\section*{Build-up of the interface concentration at constant oxidation rate}

\subsection*{1. Model and conventions}

Subject: a model of uniformly arsenic-doped silicon oxidised in high-pressure steam at 850 $^\circ$C. All kinetic parameters are assumed. Their numerical values stand in Section 6.

Notation:
\begin{itemize}
\item $x\ge 0$ is the depth into silicon, measured from the moving oxide--silicon interface. $C(x,t)$ is the dopant concentration in silicon, and $C_s(t)=C(0,t)$.
\item $U$ is the constant growth rate of the oxide thickness. $b$ is the thickness of silicon consumed per unit thickness of oxide formed. The interface therefore advances into silicon at $V=bU$.
\item $m=C_s/C_{\mathrm{ox}}$ is the segregation coefficient, with both concentrations taken at the interface.
\item $D$ is the constant diffusivity in silicon. The dopant is immobile in the oxide.
\item $C_b$ is the uniform initial concentration. The silicon is semi-infinite.
\end{itemize}

In the frame of the interface, silicon moves towards $x=0$ at speed $V$. The flux in the $+x$ direction is $-D\,\partial_xC-VC$, so conservation gives
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+V\frac{\partial C}{\partial x}.
\label{eq:pde}
\end{equation}
New oxide carries dopant away from the interface at the rate $UC_{\mathrm{ox}}=UC_s/m$ per unit area. No dopant accumulates in the interface plane itself. The flux arriving from silicon must equal the flux leaving in oxide:
\begin{equation}
D\left.\frac{\partial C}{\partial x}\right|_{0}+VC_s=\frac{U}{m}C_s=kVC_s,
\qquad k=\frac{1}{bm}.
\label{eq:balance}
\end{equation}
Thus $k$ is the ratio of the dopant flux taken up by oxide to the convective flux $VC_s$. For $k<1$ the interface rejects dopant into silicon.

Scaled variables:
\begin{equation}
\xi=\frac{Vx}{D},\qquad T=\frac{V^2t}{D},\qquad c=\frac{C}{C_b},\qquad c_s(T)=c(0,T).
\label{eq:scale}
\end{equation}
The problem becomes
\begin{equation}
c_T=c_{\xi\xi}+c_\xi,\qquad
c_\xi(0,T)=-(1-k)c_s,\qquad
c(\xi,0)=1,\qquad c(\infty,T)=1.
\label{eq:problem}
\end{equation}
Subscripts $T$ and $\xi$ denote derivatives; the subscript $s$ denotes the interface.

\paragraph{Result.} For every $k>0$,
\begin{equation}
\frac{C_s}{C_b}=\frac{1}{2k}\left\{1+\mathrm{erf}\frac{\sqrt T}{2}
+(2k-1)\,e^{-k(1-k)T}\,\mathrm{erfc}\!\left[\left(k-\tfrac12\right)\sqrt T\right]\right\}.
\label{eq:result}
\end{equation}
Two derivations follow. Both use the abbreviations
\begin{equation}
q=k-\tfrac12,\qquad \lambda=k(1-k),\qquad q^2=\tfrac14-\lambda .
\label{eq:abbr}
\end{equation}

\subsection*{2. First derivation: Laplace transform in time}

\paragraph{Transformed profile.} Write $c=1+y$. Then $y$ obeys the same differential equation, starts from zero and vanishes at large depth. With $\hat y(\xi,p)=\int_0^\infty e^{-pT}y\,dT$,
\begin{equation}
\hat y''+\hat y'-p\hat y=0 .
\end{equation}
For $p>0$ the solution that vanishes at large depth is
\begin{equation}
\hat y=A\,e^{-(\frac12+s)\xi},\qquad s=\sqrt{p+\tfrac14}.
\end{equation}
The interface condition in (\ref{eq:problem}) reads $y_\xi=-(1-k)(1+y)$ at $\xi=0$. Its transform is
\begin{equation}
-\left(\tfrac12+s\right)A=-(1-k)\left(\frac1p+A\right)
\quad\Rightarrow\quad
A=\frac{1-k}{p\,(s+q)} .
\end{equation}

\paragraph{Transformed interface value.} Add the transform $1/p$ of the constant and use $q+1-k=\frac12$:
\begin{equation}
\hat c_s=\frac1p+\frac{1-k}{p(s+q)}=\frac{s+\frac12}{p(s+q)} .
\end{equation}
Since $p=(s-\frac12)(s+\frac12)$, one factor cancels:
\begin{equation}
\hat c_s=\frac{1}{(s-\frac12)(s+q)}
=\frac1k\left[\frac{1}{s-\frac12}-\frac{1}{s+q}\right].
\label{eq:partial}
\end{equation}
The last step uses $(s+q)-(s-\frac12)=k$.

\paragraph{Transform pair.} Both terms have the form $1/(\sqrt P+a)$ with $P=p+\frac14$. For $P>a^2$, integration by parts gives
\begin{equation}
\int_0^\infty e^{-(P-a^2)T}\mathrm{erfc}(a\sqrt T)\,dT
=\frac{1}{P-a^2}\left(1-\frac{a}{\sqrt P}\right)
=\frac{1}{\sqrt P(\sqrt P+a)} .
\end{equation}
Here the derivative of $\mathrm{erfc}(a\sqrt T)$ is $-a\,e^{-a^2T}/\sqrt{\pi T}$, and the transform of $1/\sqrt{\pi T}$ is $1/\sqrt P$. Consequently
\begin{equation}
\int_0^\infty e^{-PT}\left[\frac{1}{\sqrt{\pi T}}-a\,e^{a^2T}\mathrm{erfc}(a\sqrt T)\right]dT
=\frac{1}{\sqrt P}-\frac{a}{\sqrt P(\sqrt P+a)}=\frac{1}{\sqrt P+a}.
\label{eq:pair}
\end{equation}

\paragraph{Inversion.} Replacing $P$ by $p+\frac14$ multiplies the original function by $e^{-T/4}$. Apply (\ref{eq:pair}) with $a=-\frac12$ and with $a=q$. The terms $1/\sqrt{\pi T}$ cancel in the difference (\ref{eq:partial}), which leaves
\begin{equation}
c_s=\frac{e^{-T/4}}{k}\left[\tfrac12e^{T/4}\,\mathrm{erfc}\!\left(-\frac{\sqrt T}{2}\right)
+q\,e^{q^2T}\mathrm{erfc}(q\sqrt T)\right].
\end{equation}
Insert $\mathrm{erfc}(-u)=1+\mathrm{erf}\,u$, $2q=2k-1$ and $q^2-\frac14=-k(1-k)$. This is (\ref{eq:result}).

\subsection*{3. Second derivation: an absorbing-wall field and an equation at the interface}

No time transform is used here. The mixed interface condition is turned into a zero-value condition, which the method of images solves. The interface concentration then follows from an ordinary differential equation.

\paragraph{Auxiliary field.} Define
\begin{equation}
w=c_\xi+(1-k)c .
\label{eq:w}
\end{equation}
The differential equation has constant coefficients, so $w$ obeys it too. The conditions in (\ref{eq:problem}) become
\begin{equation}
w_T=w_{\xi\xi}+w_\xi,\qquad w(0,T)=0,\qquad w(\xi,0)=1-k .
\end{equation}
Hence $w=(1-k)S$, where $S$ starts from one and vanishes at the wall.

\paragraph{Images.} Put $S=e^{-\xi/2-T/4}u$. Substitution removes the drift term and leaves $u_T=u_{\xi\xi}$, with $u(\xi,0)=e^{\xi/2}$ and $u(0,T)=0$. Odd continuation of the initial values gives
\begin{equation}
u=\int_0^\infty\frac{e^{-(\xi-\eta)^2/4T}-e^{-(\xi+\eta)^2/4T}}{\sqrt{4\pi T}}\,e^{\eta/2}\,d\eta .
\end{equation}
For the first exponential, complete the square:
\begin{equation}
-\frac{(\xi-\eta)^2}{4T}+\frac{\eta}{2}
=-\frac{(\eta-\xi-T)^2}{4T}+\frac{\xi}{2}+\frac T4 .
\end{equation}
The second follows by $\xi\to-\xi$. After multiplication by $e^{-\xi/2-T/4}$,
\begin{equation}
S=\frac12\left[1+\mathrm{erf}\frac{\xi+T}{2\sqrt T}
-e^{-\xi}\,\mathrm{erfc}\frac{\xi-T}{2\sqrt T}\right].
\label{eq:S}
\end{equation}
Differentiate at the wall. The error function and the complementary error function each contribute $e^{-T/4}/(2\sqrt{\pi T})$, and the factor $e^{-\xi}$ contributes the rest:
\begin{equation}
S_\xi(0,T)=\frac{e^{-T/4}}{\sqrt{\pi T}}+\frac12\left(1+\mathrm{erf}\frac{\sqrt T}{2}\right).
\label{eq:Sx}
\end{equation}

\paragraph{Equation for the interface value.} From (\ref{eq:w}), $c_\xi=w-(1-k)c$ and $c_{\xi\xi}=w_\xi-(1-k)c_\xi$. The diffusion equation becomes
\begin{equation}
c_T=w_\xi+k\,c_\xi=w_\xi+k\,w-k(1-k)c .
\end{equation}
At $\xi=0$ the field $w$ vanishes, so
\begin{equation}
\frac{dc_s}{dT}+\lambda c_s=(1-k)S_\xi(0,T),\qquad c_s(0)=1 .
\label{eq:ode}
\end{equation}
With the integrating factor $e^{\lambda T}$,
\begin{equation}
c_s=e^{-\lambda T}\left[1+(1-k)(I_1+I_2)\right],
\label{eq:intfac}
\end{equation}
where $I_1$ and $I_2$ are the integrals from $0$ to $T$ of $e^{\lambda\theta}$ times the first and second terms of (\ref{eq:Sx}).

\paragraph{Integrals.} Take first $k\ne1$ and $k\ne\frac12$. The substitution $\theta=z^2$ gives
\begin{equation}
I_1=\int_0^T\frac{e^{-q^2\theta}}{\sqrt{\pi\theta}}\,d\theta=\frac{\mathrm{erf}(q\sqrt T)}{q}.
\end{equation}
The derivative of $\mathrm{erf}(\sqrt\theta/2)$ is $e^{-\theta/4}/(2\sqrt{\pi\theta})$. Integration by parts therefore returns $I_1$:
\begin{equation}
I_2=\frac1\lambda\left[\frac{e^{\lambda T}}{2}\left(1+\mathrm{erf}\frac{\sqrt T}{2}\right)-\frac12-\frac{I_1}{4}\right].
\end{equation}
Insert both and use $(1-k)/\lambda=1/k$:
\begin{equation}
c_s=\frac{1}{2k}\left(1+\mathrm{erf}\frac{\sqrt T}{2}\right)
+e^{-\lambda T}\left[1-\frac{1}{2k}+\left(1-k-\frac{1}{4k}\right)\frac{\mathrm{erf}(q\sqrt T)}{q}\right].
\end{equation}
Now $1-1/(2k)=q/k$ and $1-k-1/(4k)=-q^2/k$. The square bracket equals $(q/k)\,\mathrm{erfc}(q\sqrt T)$, and (\ref{eq:result}) follows again. The solution of (\ref{eq:ode}) is continuous in $k$, which supplies the two excluded values: $c_s=1$ for $k=1$, and $c_s=1+\mathrm{erf}(\sqrt T/2)$ for $k=\frac12$.

\subsection*{4. What each route assumes}

\paragraph{Shared premises.} Both routes start from (\ref{eq:problem}). They therefore share these physical premises:
\begin{itemize}
\item $U$, $b$, $m$ and $D$ are constant in time, and $D$ does not depend on concentration or depth;
\item $m$ holds at the interface at every $t>0$;
\item dopant does not move in oxide, and none is lost or stored at the interface;
\item silicon is uniformly doped at $t=0$ and semi-infinite.
\end{itemize}
An undoped oxide present at $t=0$ changes nothing while $U$ keeps its constant value, because the concentration in older oxide does not enter (\ref{eq:balance}).

\paragraph{First route.} The Laplace integrals of $y$ and its derivatives exist for sufficiently large $p$, and depth derivatives may be taken outside them. The transform of $y$ vanishes at large depth, which selects one exponential. A continuous $c_s$ is fixed by its transform. Constant $V$, $D$ and $k$ are needed up to the time considered; for the transform they are continued as constants beyond it.

\paragraph{Second route.} For $T>0$, $c$ has the derivatives needed to apply the differential equation to $w$, and the equation for $c$ holds up to the interface. The field $w$ is bounded, and the bounded solution of the absorbing-wall problem is unique. The interface value is continuous at $T=0$. The initial jump of $w$ from $1-k$ to zero at the wall is admitted; it produces the integrable term $1/\sqrt{\pi T}$ in (\ref{eq:Sx}). Constant $k$ is needed for $w$ to obey the original equation: a time-dependent $k$ would add $-(dk/dT)c$ to $w_T$.

\subsection*{5. Checks and consequences}

\paragraph{Full profile.} The function
\begin{equation}
\begin{array}{rl}
c={}&\displaystyle 1+\frac{1-k}{2k}e^{-\xi}\,\mathrm{erfc}\frac{\xi-T}{2\sqrt T}
-\frac12\,\mathrm{erfc}\frac{\xi+T}{2\sqrt T}\\[2ex]
&\displaystyle {}+\frac{2k-1}{2k}e^{-(1-k)(\xi+kT)}\,\mathrm{erfc}\frac{\xi+(2k-1)T}{2\sqrt T}
\end{array}
\label{eq:profile}
\end{equation}
satisfies all conditions in (\ref{eq:problem}) by substitution, and reduces to (\ref{eq:result}) at $\xi=0$.

It is unique among solutions whose differences are square-integrable and vanish at large depth. Let $\delta$ be such a difference, with interface value $\delta_0$. Multiply its equation by $\delta$ and integrate:
\begin{equation}
\frac12\frac{d}{dT}\int_0^\infty\delta^2d\xi
=-\int_0^\infty\delta_\xi^2d\xi+\left(\tfrac12-k\right)\delta_0^2
\le\frac14\int_0^\infty\delta^2d\xi .
\end{equation}
The bound uses $k>0$ and $\delta_0^2\le2\|\delta\|\,\|\delta_\xi\|$, where $\|\cdot\|$ is the root of the integrated square. Since $\delta=0$ initially, it remains zero.

\paragraph{Direction of change.} From (\ref{eq:partial}), $p\hat c_s-1=(1-k)/(s+q)$. The pair (\ref{eq:pair}) gives
\begin{equation}
\frac{dc_s}{dT}=(1-k)e^{-T/4}\left[\frac{1}{\sqrt{\pi T}}-q\,e^{q^2T}\mathrm{erfc}(q\sqrt T)\right].
\label{eq:rate}
\end{equation}
The bracket is positive. For $q\le0$ this is immediate; for $q>0$ it follows from $\mathrm{erfc}\,u<e^{-u^2}/(u\sqrt\pi)$ for $u>0$. So $c_s$ rises monotonically for $k<1$ and falls monotonically for $k>1$.

\paragraph{Limits.} At $T=0$ the braces in (\ref{eq:result}) equal $2k$, so $c_s=1$. As $T\to\infty$ the last term vanishes: for $k<\frac12$ by its exponential, for $k>\frac12$ by the same bound on $\mathrm{erfc}$, and for $k=\frac12$ by its prefactor. Therefore
\begin{equation}
\frac{C_s}{C_b}\longrightarrow\frac1k=bm .
\end{equation}
Integrating (\ref{eq:rate}) at small $T$ gives
\begin{equation}
c_s=1+(1-k)\left[2\sqrt{\frac T\pi}-\left(k-\tfrac12\right)T+O(T^{3/2})\right].
\end{equation}
For $0<k<\frac12$, $\mathrm{erfc}(q\sqrt T)\to2$ and $\lambda<\frac14$. The leading late deviation is
\begin{equation}
\frac1k-c_s\sim\frac{1-2k}{k}\,e^{-k(1-k)T}.
\label{eq:late}
\end{equation}

The interface concentration $C_s/C_b$ from (\ref{eq:result}) is plotted against the scaled time $T$, on a logarithmic axis, with $k$ held fixed along each curve. From values close to 1 at early times, the curves for $k=1/4$ and $k=1/2$ rise and the curve for $k=2$ falls, each levelling off at its limit $1/k$. For $k=1$ the concentration stays at its initial value.

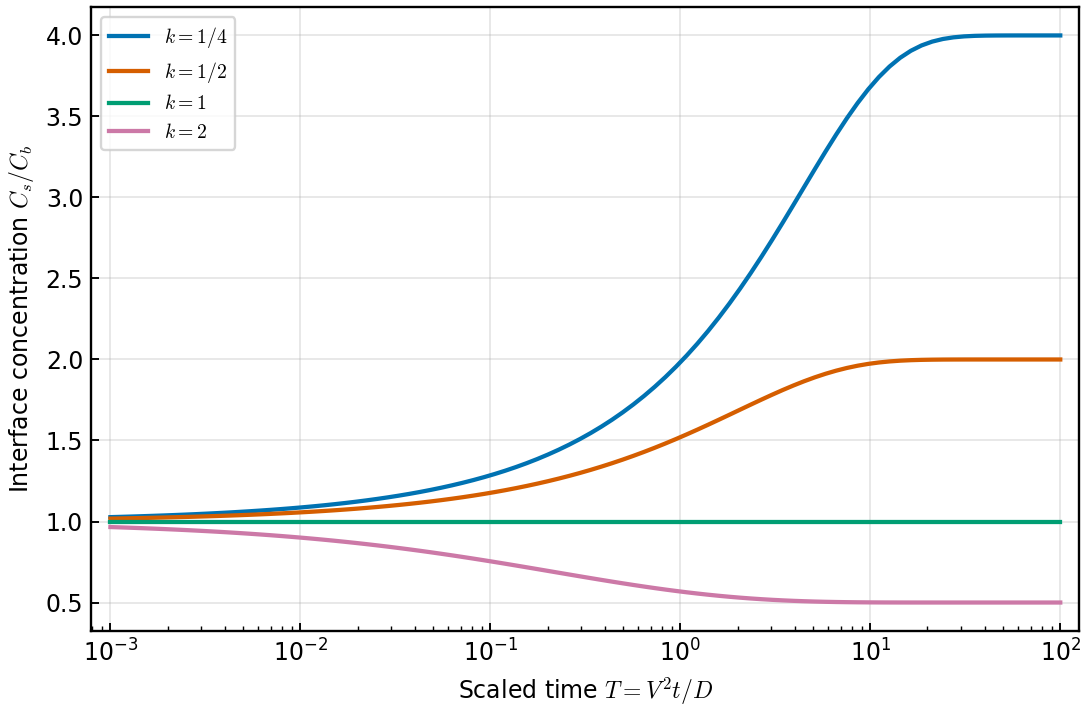

\paragraph{Dopant balance.} Let $M=\int_0^\infty(c-1)\,d\xi$ be the scaled excess dose in silicon. Integration of (\ref{eq:problem}) over depth gives
\begin{equation}
\frac{dM}{dT}=1-kc_s,\qquad M(T)=T-k\int_0^Tc_s\,d\theta .
\label{eq:dose}
\end{equation}
For $k<1$, the dose from consumed silicon is thus divided between pile-up and oxide. The transform of $1-kc_s$ is $(1-k)/[(s+\frac12)(s+q)]$. At $p=0$, where $s=\frac12$, it gives $M(\infty)=(1-k)/k$.

\subsection*{6. Numbers for the model}

Assumed parameters are $U=$ 0.05 nm/s, $b=$ 0.44, $m=$ 10 and $D=$ 0.1 nm$^2$/s. They give:
\begin{itemize}
\item interface velocity $V=$ 0.0220 nm/s;
\item $k=$ 0.227 and final ratio $bm=$ 4.40;
\item diffusion length scale $D/V=$ 4.55 nm;
\item time scale $D/V^2=$ 207 s.
\end{itemize}
Equation (\ref{eq:result}) then yields:

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & Oxide grown, $Ut$ (nm) & $T$ & $C_s/C_b$\\
\hline
60 & 3 & 0.290 & 1.52\\
300 & 15 & 1.45 & 2.27\\
900 & 45 & 4.36 & 3.21\\
1800 & 90 & 8.71 & 3.87\\
3600 & 180 & 17.4 & 4.29
\end{tabular}
\end{center}

Solving $c_s=$ 0.9 $bm$ with the full expression gives $t=$ 2020 s. The late form (\ref{eq:late}) gives $t=$ 2000 s for the same condition.

At $t=$ 1800 s the consumed silicon thickness is $Vt=$ 39.6 nm. The excess dose in silicon equals the initial dose of a layer of thickness $MD/V=$ 12.4 nm. By (\ref{eq:dose}), the oxide holds the initial dose of the remaining 27.2 nm.